\textbf{Student.} A layer of $\mathrm{Cu_6Sn_5}$ scallops lies between a copper pad and liquid eutectic Sn--Pb. The scallops get bigger, and the layer gains volume. How can the total area between scallops and liquid stay the same?

\textbf{Lecturer.} It follows from geometry once the premises are fixed. I take four.
\begin{enumerate}
\item The pad is a flat square of area $S$, and $S$ does not change.
\item Every scallop is a hemisphere whose flat face lies on the pad. Scallop $i$ has radius $R_i$.
\item The circular footprints lie inside the pad and do not overlap, though they may touch.
\item The footprints together cover a fraction $f$ of the pad, and $f$ stays fixed while the layer coarsens.
\end{enumerate}
The compound consists of these hemispheres alone. ``Scallop--liquid area'' means the area of the curved faces. The flat faces touch the pad and are not counted.

\textbf{Student.} Why carry a fraction $f$? Let the scallops cover the pad completely and set $f=1$.

\textbf{Lecturer.} A finite number of round footprints cannot do that. Pick one footprint and look at its rim. Another footprint that does not overlap it meets the rim in at most one point, and so does each side of the square. These are finitely many points, so the rim has a point $P$ that is none of them. $P$ lies at a positive distance from every other footprint and from every side. Just outside the rim at $P$ there is therefore a patch of bare pad with positive area. Hence $f<1$.

\textbf{Student.} Then complete coverage means nothing here?

\textbf{Lecturer.} It has a meaning as a limit. By Vitali's covering theorem, non-overlapping discs of unequal and arbitrarily small radii can fill the square up to a remainder as small as we like. So $f$ can approach 1 if the radii may differ.

\textbf{Student.} And if all radii are equal?

\textbf{Lecturer.} Then a lower ceiling applies. Cover the whole plane with copies of the square pad, each with its footprints. This gives a packing of equal discs in the plane with density $f$. Thue's theorem states that no such packing is denser than the hexagonal one. In the hexagonal packing the centres are $2R$ apart, and the unit cell is a rhombus with base $2R$ and height $\sqrt3\,R$. It holds one disc, so
\begin{equation}
f\le\frac{\pi R^2}{2\sqrt3\,R^2}=\frac{\pi}{2\sqrt3}\approx 0.907
\qquad\text{(equal radii)}.
\label{thue}
\end{equation}

\textbf{Student.} Fine, $f$ stays. Now show me the area of one scallop.

\textbf{Lecturer.} Let $\theta$ be the angle from the pad normal, seen from the centre of the flat face. The ring between $\theta$ and $\theta+d\theta$ has circumference $2\pi R\sin\theta$ and width $R\,d\theta$. The curved face runs from $\theta=0$ at the top to $\theta=\pi/2$ at the pad:
\begin{equation}
a(R)=\int_0^{\pi/2}2\pi R^2\sin\theta\,d\theta
=2\pi R^2\bigl[-\cos\theta\bigr]_0^{\pi/2}=2\pi R^2 .
\label{area1}
\end{equation}
The footprint has area $\pi R^2$. The curved face is twice the footprint, whatever the radius.

\textbf{Student.} That is where I object. A pad full of small bumps looks rougher than one with a few big bumps. Shouldn't the small bumps have more surface?

\textbf{Lecturer.} Area depends on slope, so compare the slopes. At distance $\rho$ from the axis of a scallop, the surface is tilted by the angle $\theta$ with $\sin\theta=\rho/R$. A piece of footprint $dA_0$ lies under a piece of surface $dA_0/\cos\theta$. With $u=\rho/R$, the ratio of curved face to footprint is
\begin{equation}
\frac{a}{\pi R^2}
=\frac{1}{\pi R^2}\int_0^R\frac{2\pi\rho\,d\rho}{\sqrt{1-\rho^2/R^2}}
=\int_0^1\frac{2u\,du}{\sqrt{1-u^2}}
=\Bigl[-2\sqrt{1-u^2}\Bigr]_0^1=2 .
\label{slope}
\end{equation}
The radius has dropped out. A small hemisphere has the same slopes as a large one, in the same proportions of its footprint. Small scallops are more numerous and less tall, but they are not steeper.

\textbf{Student.} So now you add them up.

\textbf{Lecturer.} Yes. Premise 4 says that the footprints add up to
\begin{equation}
\sum_i \pi R_i^2=fS .
\label{cover}
\end{equation}
Sum equation~\eqref{area1} over all scallops and use this:
\begin{equation}
A=\sum_i 2\pi R_i^2=2\sum_i\pi R_i^2=2fS .
\label{main}
\end{equation}
Neither the radii nor the number of scallops appears in the result. As long as $S$ and $f$ are fixed, $A$ is fixed. In the limit $f\to1$ the area tends to $2S$.

\textbf{Student.} You never used equal radii there.

\textbf{Lecturer.} The area does not need them. Any set of radii that satisfies equation~\eqref{cover} gives the same $A$.

\textbf{Student.} What about the bare pad between the scallops? The liquid touches that too.

\textbf{Lecturer.} Its area is $(1-f)S$. The whole boundary of the liquid over the pad is then
\begin{equation}
A_{\mathrm{liq}}=2fS+(1-f)S=(1+f)S ,
\label{liq}
\end{equation}
which is also constant at fixed $f$.

\textbf{Student.} Does all this hang on perfect hemispheres?

\textbf{Lecturer.} The factor 2 does. The constancy needs less. Replace each hemisphere by a spherical cap with footprint radius $b$ and height $h=\kappa b$, with the same $\kappa\le1$ for all caps. If the sphere has radius $q$, its centre lies a distance $|q-h|$ from the pad plane. Pythagoras gives $q^2=b^2+(q-h)^2$, so $2qh=b^2+h^2$. By Archimedes' theorem a cap of height $h$ on this sphere has curved area $2\pi qh$, hence
\begin{equation}
2\pi qh=\pi(b^2+h^2)=(1+\kappa^2)\,\pi b^2 .
\label{cap}
\end{equation}
Summing over the footprints gives $(1+\kappa^2)fS$. This is constant if the shape parameter $\kappa$ and the coverage $f$ are constant. The hemisphere is the case $\kappa=1$.

\textbf{Student.} Now the volume. If the area is stuck, how does the compound grow?

\textbf{Lecturer.} Return to hemispheres. At height $z$ above the pad, a hemisphere has a circular cross-section of squared radius $R^2-z^2$. Its volume is
\begin{equation}
v(R)=\int_0^R\pi(R^2-z^2)\,dz
=\pi\Bigl(R^3-\frac{R^3}{3}\Bigr)=\frac{2\pi}{3}R^3 .
\label{vol1}
\end{equation}
For $N$ scallops of equal radius, equation~\eqref{cover} becomes $N\pi R^2=fS$, so
\begin{equation}
N=\frac{fS}{\pi R^2},\qquad
V=N\,v(R)=\frac{fS}{\pi R^2}\,\frac{2\pi R^3}{3}=\frac23\,fRS .
\label{vol}
\end{equation}
The volume is proportional to $R$, while the area does not depend on $R$. When the radius grows from $R_1$ to $R_2$ at fixed $f$, the added compound is
\begin{equation}
V_2-V_1=\frac23\,fS\,(R_2-R_1).
\label{added}
\end{equation}

\textbf{Student.} Something is wrong. If every curved face moves outward by $dR$, the new volume is area times thickness, $A\,dR$. Your formula gives $\frac23fS\,dR$, and with $A=2fS$ that is a third of $A\,dR$.

\textbf{Lecturer.} Both figures are right, but they count different things. Your $A\,dR$ is what the surviving scallops gain. At fixed coverage, larger scallops must be fewer, and the scallops that vanish take their volume out of the count. Treat $N$ as a continuous variable, and count each vanishing scallop at the common radius $R$. From equation~\eqref{vol}, $dN=-(2N/R)\,dR$. Then
\begin{equation}
dV=N\,dv+v\,dN
=N\,2\pi R^2\,dR-\frac{2\pi R^3}{3}\,\frac{2N}{R}\,dR
=A\,dR-\frac23A\,dR=\frac13A\,dR .
\label{balance}
\end{equation}
So two thirds of the survivors' gain is balanced by the volume of the vanished scallops. The remaining third is newly formed compound.

\textbf{Student.} Could I switch off the new compound and let the scallops coarsen by exchange alone?

\textbf{Lecturer.} Not at fixed coverage. Suppose $V$ is fixed and the radii are equal. The ratio of equations~\eqref{area1} and~\eqref{vol1} is $a/v=3/R$ for each scallop, so for the layer
\begin{equation}
A=\frac{3V}{R},\qquad f=\frac{A}{2S}=\frac{3V}{2RS}.
\label{fixedV}
\end{equation}
If $R$ rises at fixed $V$, both the area and the coverage fall, and bare pad opens up. That breaks premise 4. To keep $f$ fixed while $R$ rises, compound must be added in the amount given by equation~\eqref{added}.

\textbf{Student.} I thought coarsening happens because it saves interfacial energy. Here you save no area.

\textbf{Lecturer.} Let us see what that implies. Give each kind of interface a constant energy per area: $\gamma_1$ for scallop against liquid, $\gamma_2$ for scallop against pad, and $\gamma_3$ for bare pad against liquid. Assume that these do not depend on the radius, and count no energy for the contact lines. The interfacial energy is
\begin{equation}
E=2fS\,\gamma_1+fS\,\gamma_2+(1-f)S\,\gamma_3 .
\label{energy}
\end{equation}
No radius appears, so coarsening at fixed $f$ leaves $E$ unchanged. Suppose further that forming the compound releases a constant free energy $g>0$ per volume. Then the total free energy changes by $-g(V_2-V_1)$, which is negative when $R_2>R_1$. Within this model the whole decrease comes from the reaction and none of it from the interfaces.

\textbf{Student.} One more complaint. Your volume formula used equal radii. Suppose the radii differ. May I put the ordinary average radius into it?

\textbf{Lecturer.} No. Sum equation~\eqref{vol1} and pull out the footprint sum:
\begin{equation}
V=\frac{2\pi}{3}\sum_iR_i^3=\frac23\,fS\,\bar R,
\qquad \bar R=\frac{\sum_iR_i^3}{\sum_iR_i^2}.
\label{sauter}
\end{equation}
The radius that belongs in the formula is $\bar R$, an average weighted by footprint area. Compare it with the ordinary average $\langle R\rangle=\frac1N\sum_iR_i$. Multiplying out gives
\begin{equation}
N\sum_iR_i^3-\sum_iR_i\sum_jR_j^2
=\sum_{i<j}(R_i-R_j)^2(R_i+R_j)\ge0 .
\label{cheb}
\end{equation}
To see this, note that the pair $i,j$ contributes $R_i^3+R_j^3-R_iR_j^2-R_jR_i^2$ on the left, and this equals $(R_i-R_j)^2(R_i+R_j)$. Dividing by $N\sum_iR_i^2$ gives $\bar R\ge\langle R\rangle$, with equality when all radii are equal. With unequal radii the ordinary average therefore gives too small a volume. The area needs no average at all.

\textbf{Student.} Then show me two layers with different radii and exactly the same $f$. Otherwise premise 4 might be impossible to satisfy.

\textbf{Lecturer.} Put the scallops in a square array, $n$ along each side of the pad, with neighbours touching. If the pad has side $L$, then $R=L/(2n)$ and $N=n^2$, so
\begin{equation}
f=\frac{n^2\pi\,(L/2n)^2}{L^2}=\frac{\pi}{4}\approx 0.785 .
\label{square}
\end{equation}
The value is the same for every $n$, and it respects the ceiling in equation~\eqref{thue}. Any two such arrays are states of one layer at equal coverage.

\textbf{Student.} Numbers, please, for the copper pad under the solder.

\textbf{Lecturer.} Take a square pad of side 30~$\mu$m and a model layer of $\mathrm{Cu_6Sn_5}$ scallops in square arrays. I assume $n=30$ scallops along a side at the start and $n=10$ at the end. The pad area is $S=L^2=900~\mu\mathrm{m}^2$. The number and radius follow from $N=n^2$ and $R=L/(2n)$, the area from $A=N\,2\pi R^2$, and the volume from $V=\frac23fRS$:

\begin{center}
\begin{tabular}{lcc}
 & start & end\\ \hline
number of scallops $N$ & 900 & 100\\
radius $R$ ($\mu$m) & 0.500 & 1.50\\
scallop--liquid area $A$ ($\mu$m$^2$) & 1414 & 1414\\
compound volume $V$ ($\mu$m$^3$) & 236 & 707
\end{tabular}
\end{center}

\textbf{Student.} The areas agree, and the volume has gone up by the same factor as the radius.

\textbf{Lecturer.} That factor is 3, as equation~\eqref{vol} requires. The added compound is
\begin{equation}
V_2-V_1=\frac23\,fS\,(R_2-R_1)=471~\mu\mathrm{m}^3 ,
\end{equation}
while the scallop--liquid area stays at $2fS=1414~\mu\mathrm{m}^2$. These values belong to the model layer with its assumed arrays.

Equation~\eqref{fixedV}, coarsening by exchange alone, can now be set against coarsening at fixed coverage on this pad of side 30~$\mu$m. The scallop–liquid area is plotted against the common radius, with $N$ treated as continuous, once with $f$ held at 0.785 and once with $V$ held at its starting value of 236~$\mu\mathrm{m}^3$. At fixed coverage the line is flat, while at fixed volume the area falls from the same starting value to 471~$\mu\mathrm{m}^2$ at the final radius.

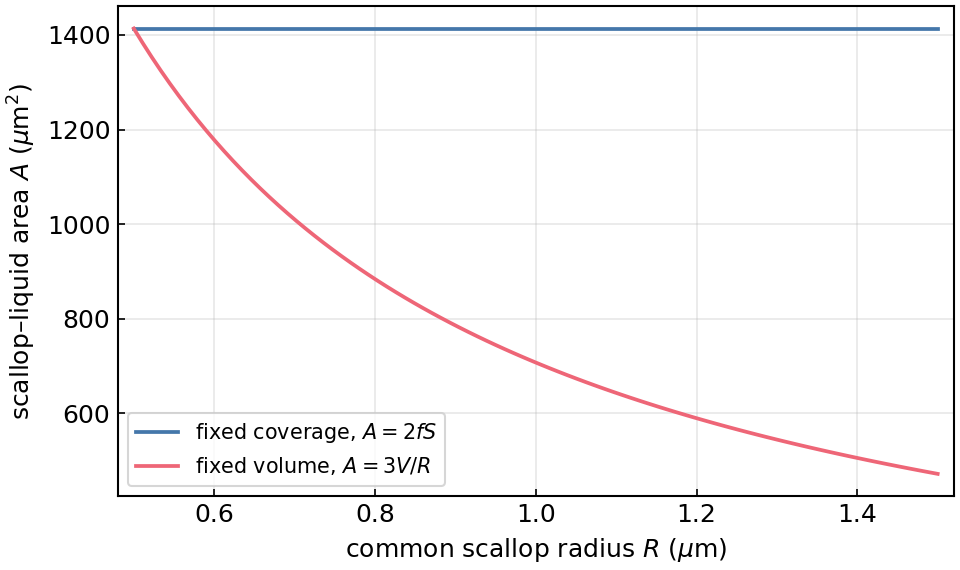

